Does a clamped film keep its continuous transition when the substrate can give?

Student: I don't trust the clamping argument for a Ba0.7Sr0.3TiO3 film. It says a film whose bulk transition is discontinuous turns continuous once it sits on a (001) substrate. All the substrate does is fix the in-plane size. Why should that change the order of a transition?

Lecturer: Let's set the premises first. The polarisation P is uniform and points along the film normal. The electrodes are perfect and short-circuited, so there is no field in the film. The top surface is free of stress, elasticity is linear, and electrostriction is quadratic in P. Take the energy density

G = a1 P² + a11 P⁴ + a111 P⁶ − ½ s11 (σ1² + σ2²) − s12 σ1σ2 − Q12 (σ1 + σ2) P²,

with a111 > 0 and strains given by u_i = −∂G/∂σ_i. For equal in-plane strains u this gives u = (s11 + s12) σ + Q12 P².

Student: So far that's a stress-controlled energy. The film has its strain controlled.

Lecturer: So we go over to F = G + u1σ1 + u2σ2. Eliminating σ gives

F = a1 P² + a11 P⁴ + a111 P⁶ + (u − Q12 P²)²/(s11 + s12).

Now comes the assumption I want to examine: the substrate is rigid. It enters when we replace u by a constant, the misfit strain u_m, whatever P does. Expand the square, and the P⁴ coefficient becomes

B = a11 + K, with K = Q12²/(s11 + s12).

The misfit enters the P² coefficient, A = a1 − 2u_m Q12/(s11 + s12), and leaves B alone.

Student: And the sign of B decides the order?

Lecturer: Yes. If B > 0, no term in F = A P² + B P⁴ + a111 P⁶ is negative while A ≥ 0, so P = 0 is the minimum. Once A < 0, the minimum moves away from zero continuously. If B < 0, look at A = B²/(4a111), where

F = a111 P² (P² − P0²)², with P0² = −B/(2a111).

The states P = 0 and P = ±P0 then have equal energy while A is still positive. The polarisation jumps by P0.

Student: Then "whatever the misfit strain" sounds too strong. Surely a stretched film would rather polarise in the plane.

Lecturer: The phrase applies to B, not to which component orders. At P = 0 the film stress is σ = u_m/(s11 + s12). The quadratic coefficient is a1 − 2σQ12 for the normal component and a1 − σ(Q11 + Q12) for an in-plane one. With Q11 > Q12, the normal component has the smaller coefficient under compression, and the in-plane component has it under tension. Our statement concerns the transition into the state polarised along the normal, so I keep P along the normal as a premise and take a compressive misfit.

Student: Fine. Put numbers on it.

Lecturer: I'll use a model film for this composition, with every material coefficient assumed:

s11 = 8 × 10⁻¹² Pa⁻¹, s12 = -3 × 10⁻¹² Pa⁻¹
Q12 = −0.04 m⁴/C²
a11 = -1 × 10⁸ J m⁵/C⁴, a111 = 4 × 10⁹ J m⁹/C⁶

Free of the substrate, the model has B = a11 < 0 and jumps by P0 = 0.112 C/m². On a rigid substrate K = 3.20 × 10⁸ J m⁵/C⁴, so B = 2.20 × 10⁸ J m⁵/C⁴. That is positive, and the transition is continuous.

Student: Here is my objection. When P appears, the film wants to change its in-plane size. It pulls on the substrate, and the substrate is elastic too. You froze u, but u should respond to P.

Lecturer: Then let it respond. Let the film have thickness h_f and cover the whole substrate, which has thickness h_s and free edges. Deflections are small. Write M_f = 1/(s11 + s12) for the film's biaxial modulus and M_s for the substrate's. Let e be the extra in-plane strain at the interface, measured from the undeformed substrate. The film strain is u_m + e, so its elastic energy per area is

M_f h_f (e − q)², with q = Q12 P² − u_m.

Here h_f/h_s is small, and I neglect the variation of strain across the film.

Student: And the substrate costs M_s h_s e². Two springs in series, done.

Lecturer: That holds if the substrate is kept flat. Ours is free to bend. Put z = 0 at the interface and let the substrate strain be e + κz for −h_s < z < 0. Its energy per area is

M_s ∫ (e + κz)² dz = M_s (h_s e² − h_s² eκ + h_s³ κ²/3).

Minimise over κ: κ = 3e/(2h_s). Put that back in, and the energy is M_s h_s e²/4.

Student: A quarter! So bending makes the substrate four times softer at the interface.

Lecturer: Exactly that factor. Now minimise the sum

M_f h_f (e − q)² + M_s h_s e²/4

over e. The result is e = q r/(1 + r), with

r = 4 M_f h_f/(M_s h_s),

and the remaining energy is M_f h_f q²/(1 + r). Divide by h_f to get an energy per film volume. To linear order in r, the rigid-substrate term is multiplied by 1 − r, so

B = a11 + (1 − r) K.

The first correction to the quartic coefficient is −rK. It is negative because the substrate follows part of the electrostrictive strain and so removes part of the energy cost of P⁴. With the substrate held flat, r would be replaced by r/4.

Student: How large is it for our film?

Lecturer: Take a film of 100 nm on a substrate of 0.5 mm, with an assumed substrate modulus M_s = 200 GPa. Then r = 8.00 × 10⁻⁴, and the correction is −rK = −2.56 × 10⁵ J m⁵/C⁴. Relative to the rigid-substrate value of B, that is a reduction of 0.116 %. B stays positive, and the transition in this model stays continuous.

Student: Does the same softening touch the transition temperature?

Lecturer: It does, because the whole square (u_m − Q12 P²)² carries the factor 1 − r. Let a1 = α(T − θ), with α, θ and u_m independent of temperature. The continuous transition occurs at A = 0, which gives

T0 = θ + 2(1 − r) u_m Q12/[α(s11 + s12)].

For an assumed misfit of −0.5 % and an assumed α = 4 × 10⁵ J m/(C² K), the rigid substrate raises T0 above θ by 200 K. Substrate compliance takes back 0.160 K of that.

Student: So for a thick substrate I lose. But suppose I thin the substrate until it is a membrane. Setting a11 + (1 − r)K = 0 gives me the thickness where the jump comes back. I get 582 nm.

Lecturer: You've used a linear correction at r = 0.688. The derivation dropped higher powers of h_f/h_s, so it gives you no right to that number. Let's keep the film thickness in full. Our assumed moduli are equal, M_f = M_s, so the film and substrate bend as one homogeneous plate of thickness H = h_f + h_s. I still hold P uniform through the film.

Student: Then the strain in the plate is a straight line, and the film would like to have q while the substrate would like zero.

Lecturer: Right. Now measure z from the middle of the plate and write the strain as ē + κz. We minimise the squared difference from a profile that equals q in the film and zero in the substrate. The centre of the film lies h_s/2 from the middle of the plate, so with f = h_f/H the two conditions give

ē = f q, κ = 6q h_f h_s/H³.

The energy left over, divided by its rigid-substrate value, is

φ = 1 − f − 3f(1 − f)² = (1 − f)(1 − 3f + 3f²).

The second term is what stretching releases, and the third is what bending releases.

Student: Check it against your r.

Lecturer: For small f, φ = 1 − 4f + …, and for equal moduli r = 4h_f/h_s, which agrees to linear order. For the thick substrate above, the difference between φ and 1 − r is less than a thousandth of r.

Student: So the general condition is a11 + φK > 0?

Lecturer: Within these premises, yes: the transition is continuous if φK > |a11|. The slope is dφ/df = −(2 − 3f)², which is never positive, so φ falls from 1 to 0 as f runs from 0 to 1 and crosses the threshold once. In the model the threshold is φ = |a11|/K = 0.312, reached at f = 0.260. For our film that means a substrate of 284 nm. Your linear estimate was more than twice as thick.

The substrate thickness h_s is varied in the plot, with the film kept at 100 nm and the moduli equal. For thick substrates φ and the linear form 1 − r run together, but towards thin ones 1 − r drops too fast and so meets the threshold |a11|/K at a larger thickness. The transition is continuous where the curve of φ lies above the threshold and discontinuous where it lies below.

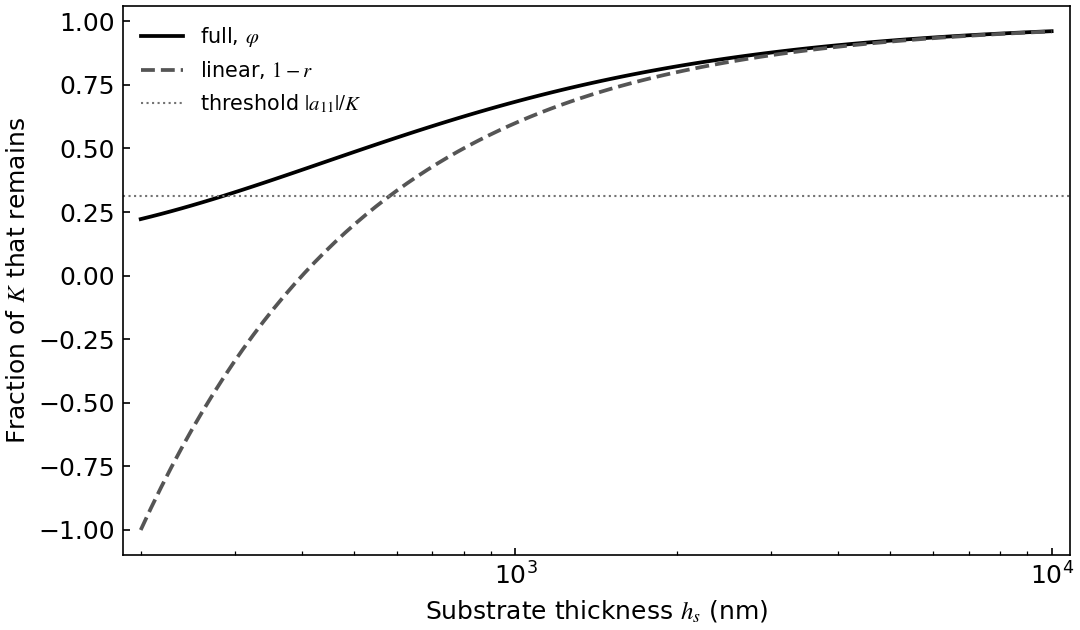

Student: Then below that thickness I win. Try 200 nm.

Lecturer: There f = 0.333 and φ = 0.222, so B = −2.89 × 10⁷ J m⁵/C⁴. It is negative, and the transition is discontinuous again. The jump is P0 = 0.0601 C/m², smaller than in the unclamped model because part of K survives.

Student: And changing the misfit won't rescue the continuous transition?

Lecturer: Not through B. The factor φ multiplies (u_m − Q12 P²)², so u_m still enters the P² coefficient and leaves the P⁴ coefficient alone. What changes the order here is how much of the electrostrictive strain the substrate blocks. In our thick-substrate model it blocks all but a fraction r. In the thin membrane it blocks too little to outweigh a11.